# Effective g values of Kramers doublets: how large must the zero-field splitting be?

## The model and the assumption

Take an ion of half-integer spin $S\ge 3/2$ with an isotropic $g$ factor, in a field of magnitude $B$ along the unit vector $\mathbf n$. Spin operators are in units of $\hbar$, and the matrix elements of $S_\pm$ are real and non-negative. The whole Hamiltonian of the model is $H=H_0+V$, with

$$H_0=D\left[S_z^2-\tfrac13S(S+1)\right]+E\,(S_x^2-S_y^2),\qquad V=b\,\mathbf n\cdot\mathbf S,\qquad b=g\mu_BB. \tag{1}$$

Here $D>0$ and $0\le E\le D/3$ are energies, and $\mu_B$ is the Bohr magneton. Since $H_0$ is invariant under time reversal, Kramers' theorem groups its states into degenerate doublets. For $S=3/2$, for example, $H_0$ consists of two blocks with diagonal elements $D,-D$ and off-diagonal element $\sqrt3E$, so the doublets lie at $\pm\sqrt{D^2+3E^2}$.

The field splits a doublet into levels $\varepsilon_+>\varepsilon_-$. Define

$$g_{\rm eff}=\frac{\varepsilon_+-\varepsilon_-}{\mu_BB},$$

which equals $h\nu/\mu_BB$ when the doublet is in resonance with radiation of frequency $\nu$.

Let $P$ project onto the doublet and $Q=1-P$ onto all other states. The assumption to be examined is $D\gg b$, used in this form: **the Zeeman operator $V$ may be replaced by its $2\times2$ block $PVP$.** At each prompt below, work out an answer before reading on.

## What the assumption delivers

> **Predict.** For $E=0$ the doublets are $|\pm m\rangle$. What is $g_{\rm eff}$ of the $\pm\frac12$ doublet with the field along $z$, and with the field along $x$?

Within this doublet $S_z$ has eigenvalues $\pm\frac12$. The operator $S_x$ has the off-diagonal element $\frac12\sqrt{S(S+1)+\frac14}=\frac12(S+\frac12)$. Therefore

$$g_\parallel=g,\qquad g_\perp=\left(S+\tfrac12\right)g. \tag{2}$$

Now take $S=5/2$ and $E=D/3$. Substituting $S(S+1)=S_x^2+S_y^2+S_z^2$ in (1) gives $H_0=\frac23D(S_z^2-S_y^2)$. In the right-handed axes $X=z$, $Y=-y$, $Z=x$ this reads

$$H_0=\tfrac23D\,(S_X^2-S_Y^2)=\tfrac13D\,(S_+^2+S_-^2),$$

where $S_\pm=S_X\pm iS_Y$. In this rhombic problem $|m\rangle$ denotes an eigenstate of $S_Z$.

> **Predict.** This $H_0$ changes $m$ by two and has no diagonal elements. Where does the middle doublet lie?

The six states fall into two chains, $(\frac52,\frac12,-\frac32)$ and $(-\frac52,-\frac12,\frac32)$. Each chain has the successive couplings $2\sqrt{10}\,D/3$ and $2\sqrt2\,D$. A three-state chain with zero diagonal has the eigenvalues zero and plus or minus the root of the summed squared couplings. The doublets thus lie at

$$0,\quad\pm\Delta,\qquad \Delta=\frac{4\sqrt7}{3}D. \tag{3}$$

In the first chain choose the basis

$$|\alpha\rangle=\frac{3|\tfrac52\rangle-\sqrt5\,|{-\tfrac32}\rangle}{\sqrt{14}},\qquad |\beta\rangle=|\tfrac12\rangle,\qquad |\gamma\rangle=\frac{\sqrt5\,|\tfrac52\rangle+3|{-\tfrac32}\rangle}{\sqrt{14}}.$$

Then $H_0|\alpha\rangle=0$, $H_0|\beta\rangle=\Delta|\gamma\rangle$ and $H_0|\gamma\rangle=\Delta|\beta\rangle$. Define the three partners in the second chain by replacing each $|m\rangle$ with $-|{-m}\rangle$, and let the Pauli matrices $\sigma_X,\sigma_Y,\sigma_Z$ act on the chain label. The middle doublet consists of $|\alpha\rangle$ and its partner.

The elements $\langle m+1|S_+|m\rangle$ are $\sqrt5,\sqrt8,3,\sqrt8,\sqrt5$. Transforming them to the new basis gives each spin component as a product,

$$S_k=M_k\otimes\sigma_k,\qquad M_k=\begin{pmatrix}\frac{15}{14}&v_k^{T}\\ v_k&N_k\end{pmatrix},\qquad k=X,Y,Z, \tag{4}$$

with rows and columns in the order $\alpha,\beta,\gamma$. The columns $v_k$ connect the middle doublet to the other states:

$$v_X=\frac{\sqrt5}{7}\begin{pmatrix}\sqrt7\\-1\end{pmatrix},\qquad v_Y=\frac{\sqrt5}{7}\begin{pmatrix}-\sqrt7\\-1\end{pmatrix},\qquad v_Z=\frac{\sqrt5}{7}\begin{pmatrix}0\\6\end{pmatrix}.$$

The blocks $N_k$ act among those other states, with the upper sign for $X$:

$$N_{X,Y}=\frac1{14}\begin{pmatrix}-21&\mp6\sqrt7\\ \mp6\sqrt7&-15\end{pmatrix},\qquad N_Z=\frac1{14}\begin{pmatrix}7&0\\0&-1\end{pmatrix}.$$

> **Predict.** Use (4) to find $g_{\rm eff}$ of the middle doublet. Which entries does the assumption discard?

The corner element is the same for all three components, so $PVP=\frac{15}{14}b\,\mathbf n\cdot\boldsymbol\sigma$. Its eigenvalues are $\pm\frac{15}{14}b$ for every direction, and the doublet is isotropic with

$$g_0=\tfrac{15}{7}\,g. \tag{5}$$

The assumption enters at this step, where the columns $v_k$ are thrown away. They describe the mixing of the outer doublets into the middle one by the field, with amplitudes of order $b/\Delta$. Their lengths differ, $|v_X|^2=|v_Y|^2=40/49$ against $|v_Z|^2=180/49$, so the discarded part of the problem is anisotropic.

## Dropping the assumption

> **Predict.** Second-order perturbation theory shifts a level by an amount of order $b^2/\Delta$. Does $g_{\rm eff}$ then acquire a relative correction of order $b/\Delta$?

It does not. Treat $b$ as a real variable of either sign, and measure energies from the unperturbed doublet. By Rellich's theorem the two eigenvalues can be labelled so that each is analytic in $b$. Suppose that the first-order splitting is nonzero, as it is in (2) and (5), so that the two branches have opposite, nonzero slopes.

Time reversal turns $H(b)$ into $H(-b)$, so these two operators have the same spectrum. The function $\varepsilon_+(-b)$ is therefore one of the two branches, and its slope identifies it:

$$\varepsilon_-(b)=\varepsilon_+(-b).$$

Writing $\varepsilon_j$ for the term of order $b^j$ in the upper branch, we have

$$\varepsilon_\pm=\pm\varepsilon_1+\varepsilon_2\pm\varepsilon_3+\dots,\qquad g_{\rm eff}=\frac{2\varepsilon_1}{\mu_BB}\left[1+\frac{\varepsilon_3}{\varepsilon_1}+O(b^4)\right]. \tag{6}$$

Even orders move both levels together and cancel from the splitting. The first correction to $g_{\rm eff}$ is quadratic in the field, and finding it requires the energy to third order.

To obtain $\varepsilon_3$, split an eigenvector into a part $\phi$ inside the doublet and a part $\chi$ outside it. The Schrödinger equation becomes

$$\varepsilon\phi=PV\phi+PV\chi,\qquad (\varepsilon-H_0-QVQ)\chi=QV\phi.$$

Define $R$ as $-H_0^{-1}$ on the states outside the doublet and as zero inside it. For small $b$ the inverse of the operator in parentheses is $R+R(V-\varepsilon)R+\dots$. Eliminating $\chi$ gives

$$\varepsilon\phi=\left[PVP+PVRVP+PVRVRVP-\varepsilon\,PVR^2VP+O(b^4)\right]\phi.$$

> **Predict.** The operators $PVRVP$ and $PVR^2VP$ each contain $V$ twice. What form must they take within a Kramers doublet?

Both are Hermitian and even under time reversal. A Hermitian $2\times2$ matrix is a real combination of the unit matrix and the three Pauli matrices, and time reversal changes the sign of all three Pauli matrices of a Kramers doublet. Both operators are thus multiples of $P$:

$$PVRVP=\varepsilon_2P,\qquad PVR^2VP=\kappa P.$$

Since $\chi=RV\phi$ in leading order, $\kappa$ is the weight of the admixed states.

Neither operator mixes the eigenvectors of $PVP$. The off-diagonal part of the third-order term connects levels separated by an energy of order $b$, so it contributes to the energy at order $b^5$. With $\phi_+$ the normalized upper eigenvector of $PVP$, the result is

$$\varepsilon_3=\langle\phi_+|VRVRV|\phi_+\rangle-\kappa\,\varepsilon_1. \tag{7}$$

The first term is the Zeeman energy of the admixed part. The second accounts for the weight that the original doublet has lost.

## A first use: the axial doublet

> **Predict.** Return to $E=0$ and the $\pm\frac12$ doublet, with $m$ measured along $z$. Which of the two values in (2) changes, and in which direction?

With the field along $z$, $V$ commutes with $H_0$, so $g_\parallel=g$ receives no correction.

With the field along $x$, $\phi_+=(|\frac12\rangle+|{-\frac12}\rangle)/\sqrt2$. The operator $V$ connects it to one state outside the doublet, $(|\frac32\rangle+|{-\frac32}\rangle)/\sqrt2$, which lies higher by $2D$. The matrix element is $\frac b2\sqrt{(S+\frac12)^2-1}$, and $\kappa$ is its square divided by $(2D)^2$. Because $S_x$ has no matrix elements within the $\pm\frac32$ doublet, the first term of (7) vanishes. Hence $\varepsilon_3/\varepsilon_1=-\kappa$ and

$$g_\perp=\left(S+\tfrac12\right)g\left[1-\frac{(S+\frac12)^2-1}{16}\,\frac{b^2}{D^2}+O(b^4)\right]. \tag{8}$$

The mixing lowers $g_\perp$, by the fraction $3b^2/16D^2$ for $S=3/2$ and $b^2/2D^2$ for $S=5/2$.

## The correction to the isotropic doublet

For $S=5/2$ and $E=D/3$, $H_0$ acts on the pair $(\beta,\gamma)$ as $\Delta\tau$, where $\tau$ is the matrix that exchanges the two components. Since $\tau^2=1$, we have $R=-\tau/\Delta$ and $R^2=Q/\Delta^2$.

> **Predict.** One outer doublet lies above the middle one and one lies equally far below it. Do their second-order contributions cancel for every field direction?

Inserting (4) gives

$$PVRVP=-\frac{b^2}{\Delta}\sum_{i,j}n_in_j\,(v_i^T\tau v_j)\,\sigma_i\sigma_j.$$

The coefficients are symmetric in $i$ and $j$, while different Pauli matrices anticommute, so the terms with $i\ne j$ cancel. The same argument applies to $PVR^2VP$, with $v_i^Tv_j$ in place of $v_i^T\tau v_j$. With the abbreviation $u=n_X^2-n_Y^2$,

$$\varepsilon_2=\frac{10\sqrt7}{49}\,u\,\frac{b^2}{\Delta}=\frac{15}{98}\,u\,\frac{b^2}{D},\qquad \kappa=\frac{20}{49}\,(2+7n_Z^2)\,\frac{b^2}{\Delta^2}. \tag{9}$$

The two contributions cancel where $u=0$. In other directions the field couples the middle doublet more strongly to one neighbour than to the other, and both of its levels shift by $\varepsilon_2$.

For the remaining term of (7), define $T_{ijk}=(\tau v_i)^TN_j\,(\tau v_k)$, which is symmetric in its outer indices. Then

$$PVRVRVP=\frac{b^3}{\Delta^2}\sum_{i,j,k}n_in_jn_k\,T_{ijk}\,\sigma_i\sigma_j\sigma_k.$$

> **Predict.** Which of these products of three Pauli matrices survive the sum?

When all three indices differ, reversing their order changes the sign of the product and leaves $T_{ijk}$ unchanged, so such terms cancel in pairs. For $i\ne j$ the other products are $\sigma_i\sigma_j\sigma_j=\sigma_j\sigma_j\sigma_i=\sigma_i$ and $\sigma_j\sigma_i\sigma_j=-\sigma_i$. Together with $\sigma_i^3=\sigma_i$ this gives

$$PVRVRVP=\frac{b^3}{\Delta^2}\sum_in_i\sigma_i\Big[T_{iii}\,n_i^2+\sum_{j\ne i}(2T_{ijj}-T_{jij})\,n_j^2\Big].$$

Multiplying out the columns and blocks of (4) yields the required coefficients:

| Indices | $T_{ijk}$ in units of $15/49$ |
|---|---|
| $XXX$, $YYY$ | $-1$ |
| $ZZZ$ | $6$ |
| $XYY$, $YXX$ | $2$ |
| $XYX$, $YXY$ | $-5$ |
| $XZZ$, $YZZ$ | $-1$ |
| $ZXZ$, $ZYZ$ | $-18$ |
| $ZXX$, $ZYY$ | $-3$ |
| $XZX$, $YZY$ | $0$ |

The state $\phi_+$ is the upper eigenvector of $\mathbf n\cdot\boldsymbol\sigma$, so the expectation value of $\sigma_i$ is $n_i$. Therefore

$$\langle\phi_+|VRVRV|\phi_+\rangle=\frac{15}{49}\frac{b^3}{\Delta^2}\left[-n_X^4-n_Y^4+6n_Z^4+18n_X^2n_Y^2+10n_Z^2(n_X^2+n_Y^2)\right].$$

Because $\mathbf n$ is a unit vector, the bracket equals $4+2n_Z^2-5u^2$. Subtracting $\kappa\varepsilon_1$, with $\kappa$ from (9) and $\varepsilon_1=\frac{15}{14}b$, gives

$$\varepsilon_3=-\frac{15}{343}\,f(\mathbf n)\,\frac{b^3}{\Delta^2},\qquad f(\mathbf n)=35\,(n_X^2-n_Y^2)^2+56\,n_Z^2-8. \tag{10}$$

By (6), the effective g value with its first correction is

$$g_{\rm eff}=\frac{15}{7}\,g\left[1-\frac{2}{49}\,f(\mathbf n)\,\frac{b^2}{\Delta^2}+O\!\left(\frac{b^4}{\Delta^4}\right)\right]. \tag{11}$$

> **Predict.** With the field along $Z$ the two chains stay uncoupled. Can you recover (10) from a $3\times3$ determinant?

The first chain now has the diagonal elements $\frac52b$, $\frac12b$, $-\frac32b$, and its characteristic equation is

$$\Delta^2\left(\varepsilon-\tfrac{15}{14}b\right)=\left(\varepsilon-\tfrac52b\right)\left(\varepsilon-\tfrac12b\right)\left(\varepsilon+\tfrac32b\right).$$

Inserting $\varepsilon=\frac{15}{14}b$ on the right gives $\varepsilon_3=-\frac{10}{7}\cdot\frac47\cdot\frac{18}{7}\,b^3/\Delta^2$. This agrees with (10), since $f=48$ along $Z$.

> **Predict.** In the axial case the correction lowered $g_\perp$. Does it lower $g_{\rm eff}$ in every direction here?

The first two terms of $f$ are non-negative, and both vanish along the bisectors of the $X$ and $Y$ axes. There $f$ has its minimum, $-8$, and $g_{\rm eff}$ *rises*: the Zeeman energy of the admixed part outweighs the lost weight in (7).

For the maximum, use $u^2\le(1-n_Z^2)^2$. The resulting upper bound on $f$ is convex in $n_Z^2$, so it is largest at an end of the interval from 0 to 1. The two ends give $f=27$, reached along $X$ or $Y$, and $f=48$, reached along $Z$. Hence

$$-8\le f\le48.$$

## From fixed field to fixed frequency

Let the frequency be fixed and the field be swept. The first-order resonance field is $B_0=h\nu/g_0\mu_B$, at which $b=\frac7{15}h\nu$. Using this value inside the correction term of (11) changes the result at fourth order, which is the order already left out. With $\Delta^2=\frac{112}{9}D^2$ from (3), to second order in $h\nu/D$,

$$\boxed{\;g_{\rm eff}=g_0\left[1-\frac{f(\mathbf n)}{1400}\left(\frac{h\nu}{D}\right)^2\right],\qquad B_{\rm res}=B_0\left[1+\frac{f(\mathbf n)}{1400}\left(\frac{h\nu}{D}\right)^2\right].\;} \tag{12}$$

The premises of (12) are the Hamiltonian (1), $S=5/2$, $E=D/3$, and an expansion in $b/\Delta$.

> **Predict.** Represent a glass by identical sites with uniformly distributed orientations. Does the correction shift the resonance, spread it, or both? How do these effects scale with frequency?

Count each site with equal weight. Averages over the sphere give $\langle n_Z^2\rangle=\frac13$ and $\langle u^2\rangle=\frac4{15}$, so $\langle f\rangle=20$. The full range of $f$ is $48-(-8)=56$. The mean resonance field and the interval $W$ between the extreme resonance fields then follow from (12):

$$\frac{\langle B_{\rm res}\rangle-B_0}{B_0}=\frac1{70}\left(\frac{h\nu}{D}\right)^2,\qquad \frac{W}{B_0}=\frac1{25}\left(\frac{h\nu}{D}\right)^2. \tag{13}$$

The single resonance field of first-order theory becomes a band whose mean lies at higher field. Relative to $B_0$, shift and width grow as $\nu^2$. In field units they grow as $\nu^3$, because $B_0$ is proportional to $\nu$.

## The size of the correction for Fe³⁺ in a silicate glass

Model the Fe³⁺ sites by (1) with $S=5/2$ and random orientations. Assume $E/D=1/3$, $g$ = 2 and $D/h$ = 30 GHz for every site. All numbers below belong to this model. Its first-order value is $g_0$ = 4.2857, and its gap is $\Delta/h$ = 105.8 GHz.

> **Predict.** At $\nu$ = 9.5 GHz the ratio $h\nu/D$ is 0.317. Is the largest relative error of $g_0$ comparable to this ratio, to its square, or smaller still?

It is smaller still. The first-order resonance field is $B_0$ = 158.4 mT, where the mixing parameter $b/\Delta$ is 0.0419. This is smaller than $h\nu/D$ for two reasons: $b$ is $\frac7{15}$ of the photon energy, and $\Delta$ is 3.53 times $D$. Time reversal then removes the term linear in $b/\Delta$.

By (12), the largest correction, along $Z$, lowers $g_{\rm eff}$ by 0.34 percent. The orientational mean of $g_{\rm eff}$ is 4.2796, which is 0.14 percent below $g_0$. To two figures, $g_{\rm eff}$ is 4.3 for every orientation. By (13), the mean resonance field moves up by 0.23 mT and the band is 0.64 mT wide.

Along $X$, equation (9) raises both levels by $\varepsilon_2/h$ = 100 MHz. The splitting in that direction falls by the smaller amount $2|\varepsilon_3|/h$ = 18.4 MHz, and it is this smaller change that moves the resonance.

> **Predict.** Raise the frequency to 34 GHz. By what factor does the width of the band grow?

By (13) the factor is the cube of the frequency ratio, 45.8. Now $B_0$ = 566.8 mT and $b/\Delta$ = 0.150. The leading correction gives a width of 29 mT and a mean $g_{\rm eff}$ of 4.21.

The terms left out of (11) can be measured by diagonalizing the full $6\times6$ matrix. The eigenvalues of $V$ lie between $-\frac52b$ and $\frac52b$, so by Weyl's inequality no level moves by more than $\frac52b$. For $5b<\Delta$, which holds at both fields, the middle doublet therefore supplies the third and fourth eigenvalues. The table compares the two values of $(\varepsilon_+-\varepsilon_-)/\mu_BB$ at the field $B=B_0$ belonging to each frequency.

| $\nu$ (GHz) | Direction | $f$ | Equation (11) | Diagonalization |
|---|---|---|---|---|
| 9.5 | $Z$ | $48$ | 4.2710 | 4.2711 |
| 9.5 | $X$ | $27$ | 4.2774 | 4.2774 |
| 9.5 | $XY$ bisector | $-8$ | 4.2882 | 4.2882 |
| 34 | $Z$ | $48$ | 4.0970 | 4.1093 |
| 34 | $X$ | $27$ | 4.1796 | 4.1668 |
| 34 | $XY$ bisector | $-8$ | 4.3172 | 4.3168 |

In these three directions, (11) reproduces the departure from $g_0$ to within 2 percent of that departure at the lower frequency, and to within 15 percent at the higher one.

The frequency $\nu$ varies continuously in the plot, which compares (11) with the exact $g_{\rm eff}$ from diagonalization at $B=B_0$, for $g$ = 2 and $D/h$ = 30 GHz. In all three directions $g_{\rm eff}$ starts from $g_0$ and departs from it quadratically at first, falling along $Z$ and $X$ and rising slightly along the bisector. At the higher frequencies (11) overestimates the fall along $Z$ and underestimates it along $X$, while it stays close to the exact result along the bisector.

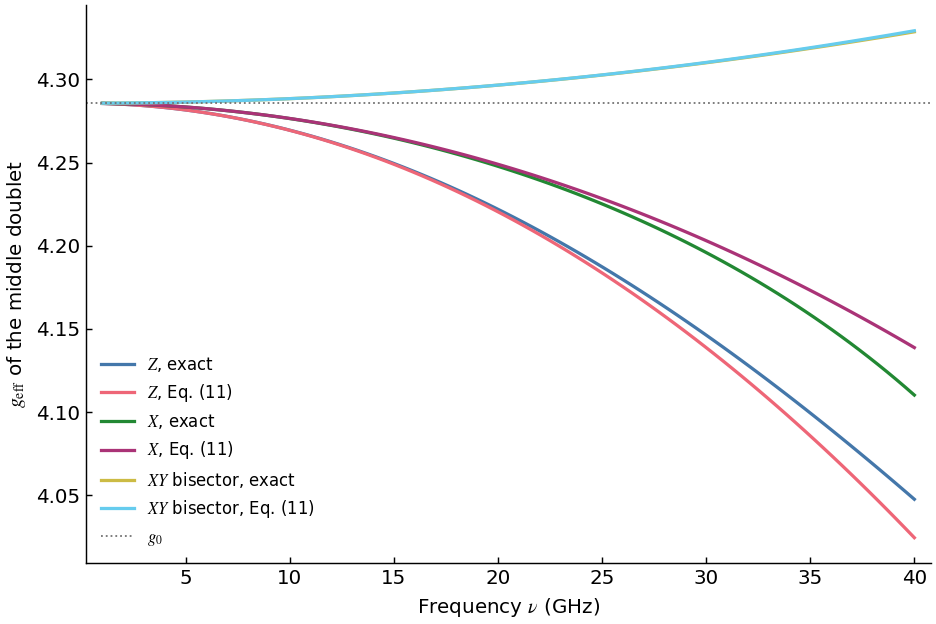

> **Predict.** How large must $D$ be for the leading correction to stay below a fraction $\eta$ of $g_0$ in every direction?

Since $|f|\le48$, equation (12) turns the assumption of a large zero-field splitting into the condition

$$D>h\nu\sqrt{\frac{6}{175\,\eta}}.$$

For $\eta$ = 1 percent this is $D$ > 1.85 $h\nu$. The required $D/h$ is 17.6 GHz at the lower frequency and 63.0 GHz at the higher one. The model site, with $D/h$ = 30 GHz, meets the condition at 9.5 GHz and violates it at 34 GHz.